# EUV energy noise from droplet-to-laser jitter

## 1. Premises and notation

A laser pre-pulse strikes a tin droplet, and the shot ends in an extreme-ultraviolet (EUV) pulse of energy $E$. Let $(x,y)$ be the offset of the droplet centre from the beam axis when the pre-pulse arrives, taken in the plane normal to that axis, and let $r^2=x^2+y^2$. The offset is a relative coordinate: it contains the motion of both droplet and beam.

**P1 (response).** The pulse output is

$$E=E_0\,\eta,\qquad \eta=\exp\left(-\frac{2r^2}{w^2}\right),\tag{1}$$

where $E_0$ is the output of a centred shot. This is the response law of the model. It results if $E$ is proportional to the fluence, at the droplet centre, of a round Gaussian pre-pulse. The waist $w$ is then the radius at which the fluence falls to $1/e^2$ of its peak.

**P2 (jitter).** The offsets $x$ and $y$ are independent Gaussian variables, each with zero mean and standard deviation $s>0$:

$$p(x)=\frac{1}{\sqrt{2\pi}\,s}\exp\left(-\frac{x^2}{2s^2}\right),\tag{2}$$

and likewise for $y$. Thus $s$ is the jitter per axis, and the root-mean-square radial offset is $\sqrt2\,s$.

**P3 (single noise source).** $E_0$, $w$ and $s$ are the same for every shot, so all fluctuation of $E$ comes from the offset.

Angle brackets denote the average over offsets. Define

$$q=\frac{s^2}{w^2},\qquad m=\langle\eta\rangle,\qquad L=1-m,\qquad \rho=\frac{\sqrt{\langle E^2\rangle-\langle E\rangle^2}}{\langle E\rangle}.$$

Here $m$ is the mean output in units of $E_0$, $L$ is the mean fractional loss, and $\rho$ is the relative standard deviation, called the noise below. By P3, $E_0$ cancels from $\rho$, so the first two moments of $\eta$ determine all three.

## 2. Moments of the output

Start with one axis. For $b>0$ the Gaussian integral is $\int_{-\infty}^{\infty}e^{-bx^2}dx=\sqrt{\pi/b}$. Take $a\ge0$ and set $b=a+1/(2s^2)$. Then (2) gives

$$\langle e^{-ax^2}\rangle=\frac{1}{\sqrt{2\pi}\,s}\int_{-\infty}^{\infty}e^{-bx^2}dx=\frac{1}{\sqrt{2s^2b}}=\frac{1}{\sqrt{1+2as^2}}.\tag{3}$$

For $n>0$, the $n$th power of (1) splits into one factor per axis:

$$\eta^n=e^{-2nx^2/w^2}\,e^{-2ny^2/w^2}.$$

The two factors are independent by P2, so the average of their product is the product of their averages. Each average is (3) with $a=2n/w^2$, for which $2as^2=4nq$. Hence

$$\langle\eta^n\rangle=\left(\frac{1}{\sqrt{1+4nq}}\right)^2=\frac{1}{1+4nq}.\tag{4}$$

Jitter and waist enter every moment through the single ratio $q$.

## 3. Mean and noise

Setting $n=1$ and $n=2$ in (4) gives $\langle\eta\rangle=1/(1+4q)$ and $\langle\eta^2\rangle=1/(1+8q)$. The variance is

$$\langle\eta^2\rangle-\langle\eta\rangle^2=\frac{(1+4q)^2-(1+8q)}{(1+8q)(1+4q)^2}=\frac{16q^2}{(1+8q)(1+4q)^2}.$$

Take the square root and divide by the mean. The factor $1+4q$ cancels, leaving

$$\boxed{\;\frac{\langle E\rangle}{E_0}=m=\frac{1}{1+4q},\qquad \rho=\frac{4q}{\sqrt{1+8q}}\;}\tag{5}$$

No expansion was made: under P1–P3, (5) holds for every $q>0$.

**Small jitter.** For $z>0$ the strictly convex function $(1+z)^{-1/2}$ lies below 1 and above its tangent at the origin, $1-z/2$. With $z=8q$,

$$4q(1-4q)<\rho<4q.\tag{6}$$

So $\rho\to4s^2/w^2$ for $q\ll1$. The noise is quadratic in the jitter because the response has zero slope at the centre: $\eta=1-2r^2/w^2+\dots$ In this limit, halving $s$ or doubling $w$ divides the noise by 4.

**Loss fixes noise.** From (5), $L=4q/(1+4q)$. Therefore $4q=L/(1-L)$ and $1+8q=(1+L)/(1-L)$. Substitution in $\rho$ eliminates $q$:

$$\rho=\frac{L}{\sqrt{1-L^2}}.\tag{7}$$

For $L\ll1$ the relative noise equals the mean fractional loss to leading order.

**Jitter tolerance.** The derivative

$$\frac{d\rho}{dq}=\frac{4(1+4q)}{(1+8q)^{3/2}}$$

is positive, so a noise limit $\rho\le\rho_*$ is equivalent to an upper limit $q\le q_*$. Squaring (5) at the limit gives $16q_*^2-8\rho_*^2q_*-\rho_*^2=0$. The positive root is $q_*=\rho_*\left(\rho_*+\sqrt{1+\rho_*^2}\right)/4$, so the condition reads

$$s\le s_*=\frac w2\sqrt{\rho_*\left(\rho_*+\sqrt{1+\rho_*^2}\right)}.\tag{8}$$

## 4. Distribution of pulse energies

In polar coordinates the joint density $p(x)p(y)$ does not depend on the angle. Integrating over the angle gives the radial density $(r/s^2)\,e^{-r^2/2s^2}$. The probability of an offset of at least $R$ is

$$\Pr(r\ge R)=\int_R^\infty\frac{r}{s^2}\,e^{-r^2/2s^2}dr=e^{-R^2/2s^2}.$$

By (1), $\eta$ falls monotonically with $r$. For $0<u\le1$, the event $\eta\le u$ is thus the event $r^2\ge(w^2/2)\ln(1/u)$. Inserting this value for $R^2$,

$$\Pr(\eta\le u)=\exp\left(-\frac{w^2}{4s^2}\ln\frac1u\right)=u^{1/(4q)}.\tag{9}$$

Differentiation gives the density of the normalised output:

$$f(u)=\frac{1}{4q}\,u^{1/(4q)-1},\qquad 0<u\le1.$$

Its moments are $\int_0^1u^nf(u)\,du=1/(1+4nq)$, in agreement with (4).

For $q<1/4$ the exponent in $f$ is positive. The density then rises up to the cutoff at $E=E_0$ and has a tail towards weak pulses. Setting (9) equal to $1/2$ gives the median output, $2^{-4q}$. For $0<t<1$ the convex function $2^t$ lies below its chord $1+t$. With $t=4q$ this shows that the median exceeds the mean when $q<1/4$: more than half of the pulses are stronger than average.

## 5. Static misalignment

Relax the centring in P2. Let the mean offset be $d$, and choose the $x$ axis along it, so that $p(x)$ becomes $p(x-d)$. With $b$ as in Section 2, complete the square:

$$ax^2+\frac{(x-d)^2}{2s^2}=b\left(x-\frac{d}{1+2as^2}\right)^2+\frac{ad^2}{1+2as^2}.$$

The shift of the integration variable leaves the Gaussian integral unchanged. The last term multiplies (3) by $\exp[-ad^2/(1+2as^2)]$. The $y$ average is as before. With $\delta=d^2/w^2$,

$$\langle\eta^n\rangle_d=\frac{1}{1+4nq}\exp\left(-\frac{2n\delta}{1+4nq}\right).\tag{10}$$

The mean $m_d$ is the case $n=1$. The noise $\rho_d$ follows from $1+\rho_d^2=\langle\eta^2\rangle_d/\langle\eta\rangle_d^2$. In this ratio the prefactors give $(1+4q)^2/(1+8q)=1+\rho^2$, and the exponents combine to $4\delta/(1+4q)-4\delta/(1+8q)$. Hence

$$1+\rho_d^2=(1+\rho^2)\exp\left[\frac{16q\delta}{(1+4q)(1+8q)}\right].\tag{11}$$

For $d\neq0$ the exponent in (10) is negative and that in (11) is positive. At fixed $s$ and $w$, centring therefore maximises the mean and minimises the noise.

To second order in $q$ and $\delta$ together, (11) gives $\rho_d^2\simeq16q^2+16q\delta$. The new term is the square of $4ds/w^2$, which is the magnitude of the slope of $\ln\eta$ at $x=d$ times the jitter. Misalignment thus adds, in quadrature, a noise that is linear in $s$.

## 6. Energy summed over several pulses

Return to centred jitter, and add a premise on the sequence of shots.

**P4 (correlation).** The $x$ offsets of different shots are jointly Gaussian, and so are the $y$ offsets. The two sequences are independent of each other. Shots $j$ and $k$ have the same correlation coefficient $c_{jk}$ on both axes.

For one pair write $c=c_{jk}$ and $\xi_\pm=(x_j\pm x_k)/\sqrt2$. These two variables are jointly Gaussian and uncorrelated, hence independent. Their variances are $s^2(1\pm c)$, and $x_j^2+x_k^2=\xi_+^2+\xi_-^2$. Apply (3) to each with $a=2/w^2$, and square the product to include the $y$ axis:

$$\langle\eta_j\eta_k\rangle=\frac{1}{[1+4q(1+c)][1+4q(1-c)]}=\frac{1}{(1+4q)^2-16q^2c^2}.$$

Dividing by $m^2$ and using $L=4q/(1+4q)$ gives the relative covariance

$$C_{jk}=\frac{\langle\eta_j\eta_k\rangle}{m^2}-1=\frac{L^2c_{jk}^2}{1-L^2c_{jk}^2}.$$

This increases with $c_{jk}^2$, from 0 at $c_{jk}=0$ to $\rho^2$ at $c_{jk}^2=1$, by (7).

The variance of a sum is the sum of all covariances. The total energy of $N$ pulses thus has a relative standard deviation $\rho_N$ with $\rho_N^2=N^{-2}\sum_{j,k}C_{jk}$. The $N$ diagonal terms equal $\rho^2$, and the other terms lie between 0 and $\rho^2$. Therefore

$$\frac{\rho}{\sqrt N}\le\rho_N\le\rho.\tag{12}$$

Independent shots attain the lower bound, and an offset frozen over the $N$ shots attains the upper bound. Anticorrelated offsets cannot take the noise below the lower bound, since $C_{jk}$ is even in $c_{jk}$. The mean of the sum is $NmE_0$ in every case, so summing leaves the fractional loss $L$ unchanged.

## 7. Numerical illustration

Take a tin droplet with jitter $s$ = 3 µm per axis in a pre-pulse of waist $w$ = 50 µm. The response (1) is assumed, with this waist as its width, so the results are those of the model.

| Quantity | Formula | Value |
|---|---|---|
| Jitter parameter $q$ | $s^2/w^2$ | 0.00360 |
| Mean output $m$ | $1/(1+4q)$ | 0.9858 |
| Median output | $2^{-4q}$ | 0.9901 |
| Mean loss $L$ | $4q/(1+4q)$ | 1.42 % |
| Noise $\rho$ | $4q/\sqrt{1+8q}$ | 1.42 % |
| Upper bound on $\rho$ | $4q$ | 1.44 % |

Loss and noise are nearly equal, as (7) requires for small $L$.

**Weak pulses.** For an assumed threshold $u$ = 0.95, (9) puts 2.84 % of the pulses below $uE_0$.

**Misalignment.** An assumed static offset $d$ = 5 µm lowers the mean output to 0.9666 by (10) and raises the noise to 2.75 % by (11). This is 1.93 times the centred value.

By (11), misalignment adds a noise that is linear in $s$, as the plot of noise against jitter shows for $w$ = 50 µm, with the droplet centred and with $d$ = 5 µm. For $s\ll d$ the misaligned noise follows $4ds/w^2$ and lies far above the centred noise, which follows $4s^2/w^2$. The two terms are equal at $s=d$; at larger jitter the exact curves (5) and (11) approach each other, and both fall below $4s^2/w^2$ once $q$ is no longer small.

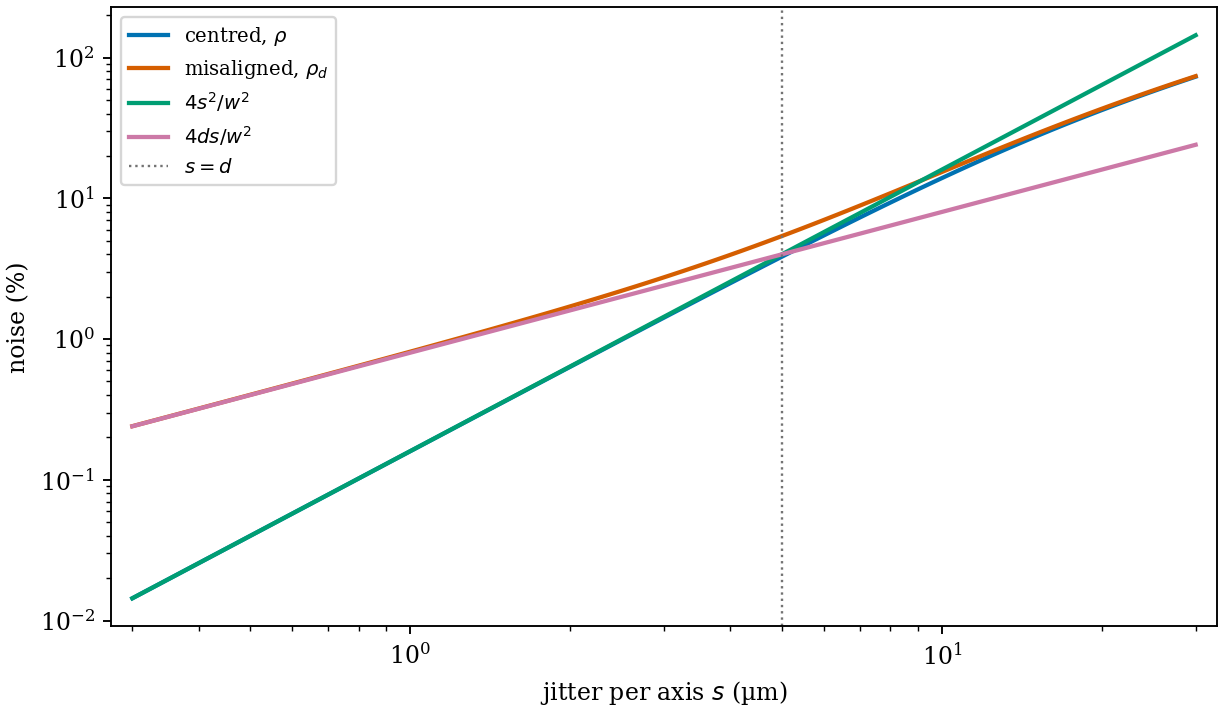

**Summation.** For an assumed sum of $N$ = 25 centred, independent shots, the lower bound in (12) applies, and the noise of the total energy is 0.284 %.

**Tolerance.** The centred single-pulse noise exceeds an assumed limit $\rho_*$ = 1 %. By (8), meeting that limit requires a jitter of at most 2.51 µm per axis at the given waist, or a waist of at least 59.7 µm at the given jitter.